# BET isotherm and its monolayer point

## 1. Premises and conventions

A vapour at pressure $p$ and temperature $T$ is in equilibrium with a surface.

1. The surface has $M$ equal, distinguishable and independent sites. Each site carries a stack of $n=0,1,2,\dots$ molecules, with no upper limit on $n$.
2. Neighbouring stacks do not interact.
3. The first molecule of a stack multiplies the canonical partition function of the site by $q_1$. Each further molecule multiplies it by $q_2$. Both factors depend on $T$ alone and share one energy zero.
4. Molecules in the second and higher layers have the free energy of the bulk liquid at saturation: $-k_BT\ln q_2=\mu_L$, where $\mu_L$ is the chemical potential of the liquid at its saturation pressure $p_{sat}$.
5. The vapour is an ideal gas.

Notation: $v$ is the adsorbed amount, and $v_m$ is the amount that corresponds to one molecule per site. Hence $v/v_m=\langle n\rangle$, the mean stack height. Further,

$$x=\frac{p}{p_{sat}},\qquad c=\frac{q_1}{q_2},\qquad 0<x<1,\qquad c>0 .$$

The symbol $\theta_n$ denotes the fraction of sites with exactly $n$ molecules, so $\theta_0$ is the bare fraction.

## 2. Weight of a stack

Let $\lambda=e^{\mu/k_BT}$, with $\mu$ the chemical potential of the vapour. In the grand canonical ensemble a stack of $n\ge1$ molecules has the weight

$$w_n=q_1q_2^{\,n-1}\lambda^n=\frac{q_1}{q_2}\,(q_2\lambda)^n=c\,(q_2\lambda)^n ,$$

and the bare site has $w_0=1$.

The product $q_2\lambda$ follows from the liquid. For an ideal gas at fixed $T$, $\mu=\mu^\circ+k_BT\ln(p/p^\circ)$, so $\lambda$ is proportional to $p$:

$$\frac{\lambda}{\lambda_{sat}}=\frac{p}{p_{sat}}=x .$$

At saturation vapour and liquid have equal chemical potentials. Premise 4 then gives $\lambda_{sat}=e^{\mu_L/k_BT}=1/q_2$. Therefore

$$q_2\lambda=\frac{\lambda}{\lambda_{sat}}=x,\qquad w_n=c\,x^n\quad(n\ge1).$$

## 3. Site partition function

Independent sites give a total grand partition function $\xi^M$, so one site suffices. The geometric series converges for $x<1$:

$$\xi=1+c\sum_{n=1}^{\infty}x^n=1+\frac{cx}{1-x}=\frac{1-x+cx}{1-x}.$$

The site fractions are the normalised weights:

$$\theta_0=\frac1\xi=\frac{1-x}{1-x+cx},\qquad \theta_n=c\,x^n\,\theta_0\quad(n\ge1).$$

## 4. The isotherm

The mean stack height is

$$\frac{v}{v_m}=\sum_{n=1}^\infty n\,\theta_n=c\,\theta_0\sum_{n=1}^\infty n\,x^n .$$

Applying $x\,d/dx$ to $\sum_{n\ge1} x^n=x/(1-x)$ gives $\sum_{n\ge1} n\,x^n=x/(1-x)^2$. Insert this and $\theta_0$:

$$\frac{v}{v_m}=c\,\frac{1-x}{1-x+cx}\,\frac{x}{(1-x)^2},$$

$$\boxed{\frac{v}{v_m}=\frac{cx}{(1-x)(1-x+cx)}}$$

This is the BET isotherm.

**Direction of change.** Since $w_n\propto x^n$ for $n\ge1$ and $w_0$ is constant, $x\,d\theta_n/dx=(n-\langle n\rangle)\theta_n$ for every $n$. Multiply by $n$ and sum:

$$x\frac{d}{dx}\frac{v}{v_m}=\langle n^2\rangle-\langle n\rangle^2>0 .$$

The variance is positive because several stack heights have non-zero probability. The adsorbed amount therefore rises strictly with pressure.

## 5. The monolayer point

Set $v=v_m$. The denominator is positive for $0<x<1$, so multiplying by it gives an equivalent equation:

$$cx=(1-x)(1-x+cx)=(1-x)^2+cx-cx^2 .$$

Cancel $cx$:

$$c\,x^2=(1-x)^2 .$$

Both $\sqrt c\,x$ and $1-x$ are positive, so the positive square roots are equal: $\sqrt c\,x=1-x$. Hence there is one solution in the interval,

$$\boxed{x_m=\frac{1}{1+\sqrt c}}$$

Because $v$ rises strictly with $x$, the surface holds less than one monolayer's amount for $x<x_m$ and more for $x>x_m$.

**Bare fraction there.** Use $1-x_m=\sqrt c\,x_m$ and $cx_m=\sqrt c\,(1-x_m)$:

$$\theta_0(x_m)=\frac{1-x_m}{(1-x_m)(1+\sqrt c)}=\frac1{1+\sqrt c}=x_m .$$

An adsorbed amount of one monolayer is thus not a closed monolayer. For every finite $c$ a fraction $x_m$ of the sites is bare.

## 6. Why the two quantities coincide

The equality $\theta_0=x$ also follows without solving for $x_m$. The covered fraction is

$$1-\theta_0=\frac{cx}{1-x+cx}.$$

Comparison with the isotherm gives

$$\frac{v}{v_m}=\frac{1-\theta_0}{1-x}.$$

The factor $1/(1-x)$ is the mean height of a covered site: among covered sites the heights follow the geometric distribution $(1-x)x^{n-1}$, which does not contain $c$. Setting $v=v_m$ gives $1-\theta_0=1-x$, that is, $\theta_0=x$.

Now count the molecules above the first layer, per site:

$$u=\sum_{n=2}^\infty(n-1)\theta_n=\frac{v}{v_m}-(1-\theta_0).$$

At the monolayer point $u=\theta_0$: the molecules in higher layers are as many as the bare sites. Below that point $u<\theta_0$, and above it $u>\theta_0$.

## 7. Distribution at the monolayer point

From $\sqrt c=(1-x_m)/x_m$ one has $c=(1-x_m)^2/x_m^2$. With $\theta_0=x_m$,

$$\theta_n(x_m)=c\,x_m^{\,n}\,x_m=(1-x_m)^2x_m^{\,n-1}\qquad(n\ge1).$$

The sites divide into three classes:

- bare: $x_m$
- exactly one molecule: $(1-x_m)^2$
- two or more molecules: $(1-x_m)^2\sum_{n\ge2}x_m^{\,n-1}=x_m(1-x_m)$

Their sum is $x_m+(1-x_m)\left[(1-x_m)+x_m\right]=1$.

For the spread of heights use $\sum_{n\ge1}n^2x^{n-1}=(1+x)/(1-x)^3$, which follows by differentiating $\sum_{n\ge1} n\,x^n=x/(1-x)^2$. Then

$$\langle n^2\rangle-1=\frac{1+x_m}{1-x_m}-1=\frac{2x_m}{1-x_m}=\frac{2}{\sqrt c}.$$

By the variance relation of section 4 this is also the logarithmic slope of the isotherm:

$$\left.\frac{d(v/v_m)}{d\ln x}\right|_{x_m}=\frac{2}{\sqrt c}.$$

A larger $c$ lowers the monolayer pressure, narrows the height distribution and flattens the isotherm on a logarithmic pressure axis at that point.

## 8. Reading the point from a straight line

Divide $x/(1-x)$ by $v$ and insert the isotherm:

$$\frac{x}{v(1-x)}=\frac{1-x+cx}{c\,v_m}=a+bx,\qquad a=\frac{1}{c\,v_m},\quad b=\frac{c-1}{c\,v_m}.$$

Adding the coefficients gives $a+b=1/v_m$, and dividing them gives $b/a=c-1$. Thus

$$v_m=\frac1{a+b},\qquad c=1+\frac ba,\qquad x_m=\frac{\sqrt a}{\sqrt a+\sqrt{a+b}} .$$

The intercept and slope of data that obey the premises therefore fix the monolayer amount and the pressure at which it is reached.

## 9. Illustration: isopropanol on an oxidised silicon wafer

Consider a model of isopropanol vapour above the oxide of a silicon wafer at 295 K. Its parameters are

- an assumed saturation pressure $p_{sat}=$ 5 kPa
- an assumed site density $N_s=$ 3 nm$^{-2}$
- an assumed excess binding energy $\Delta=$ 100 meV of a first-layer molecule over a molecule in the higher layers
- assumed equal prefactors of $q_1$ and $q_2$, so that $c=e^{\Delta/k_BT}$

The results belong to this model.

**Constant and monolayer point.**

$$c=e^{\Delta/k_BT}=51.1,\qquad \sqrt c=7.15,\qquad x_m=\frac1{1+\sqrt c}=0.123.$$

The monolayer pressure is $p_m=x_mp_{sat}=$ 614 Pa.

**Site classes at $p_m$.** The bare fraction is 0.123, the fraction with exactly one molecule is 0.770, and the fraction with two or more is 0.108. The bare sites have a density of 0.368 nm$^{-2}$, and equally many molecules per area sit above the first layer.

**Adsorbed mass.** With a molecular mass of 60.1 amu, the amount $v_m$ corresponds to $N_sm=$ 2.99 × 10⁻⁷ kg m$^{-2}$. A mass reading of this size at $p_m$ does not reveal the bare sites, since the higher layers supply the missing molecules.

**Around the point.** The isotherm and the formulas for $\theta_0$ and $u$ give:

| Pressure | $p$ (Pa) | $v/v_m$ | bare fraction $\theta_0$ | higher-layer molecules per site $u$ |
|---|---|---|---|---|
| $p_m/2$ | 307 | 0.820 | 0.230 | 0.0503 |
| $p_m$ | 614 | 1 | 0.123 | 0.123 |
| $2p_m$ | 1230 | 1.25 | 0.0567 | 0.307 |

The last two columns are equal in the middle row. At half the pressure bare sites outnumber the molecules in higher layers; at twice the pressure the order is reversed.

The falling curve of the bare fraction $\theta_0$ meets the rising curve of the higher-layer molecules $u$ at $p_m$, the same pressure at which $v/v_m$ reaches 1. All three quantities are plotted per site against the pressure $p$, with $T=$ 295 K, $p_{sat}=$ 5 kPa and $\Delta=$ 100 meV held fixed.

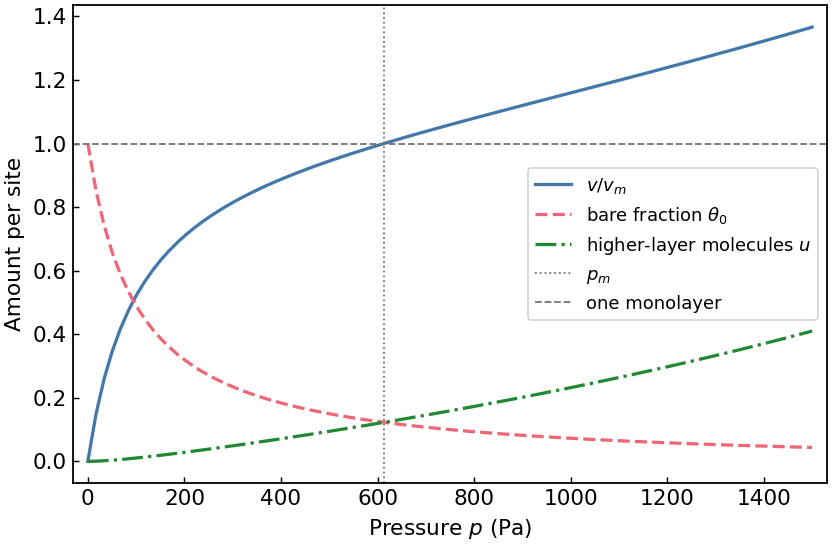

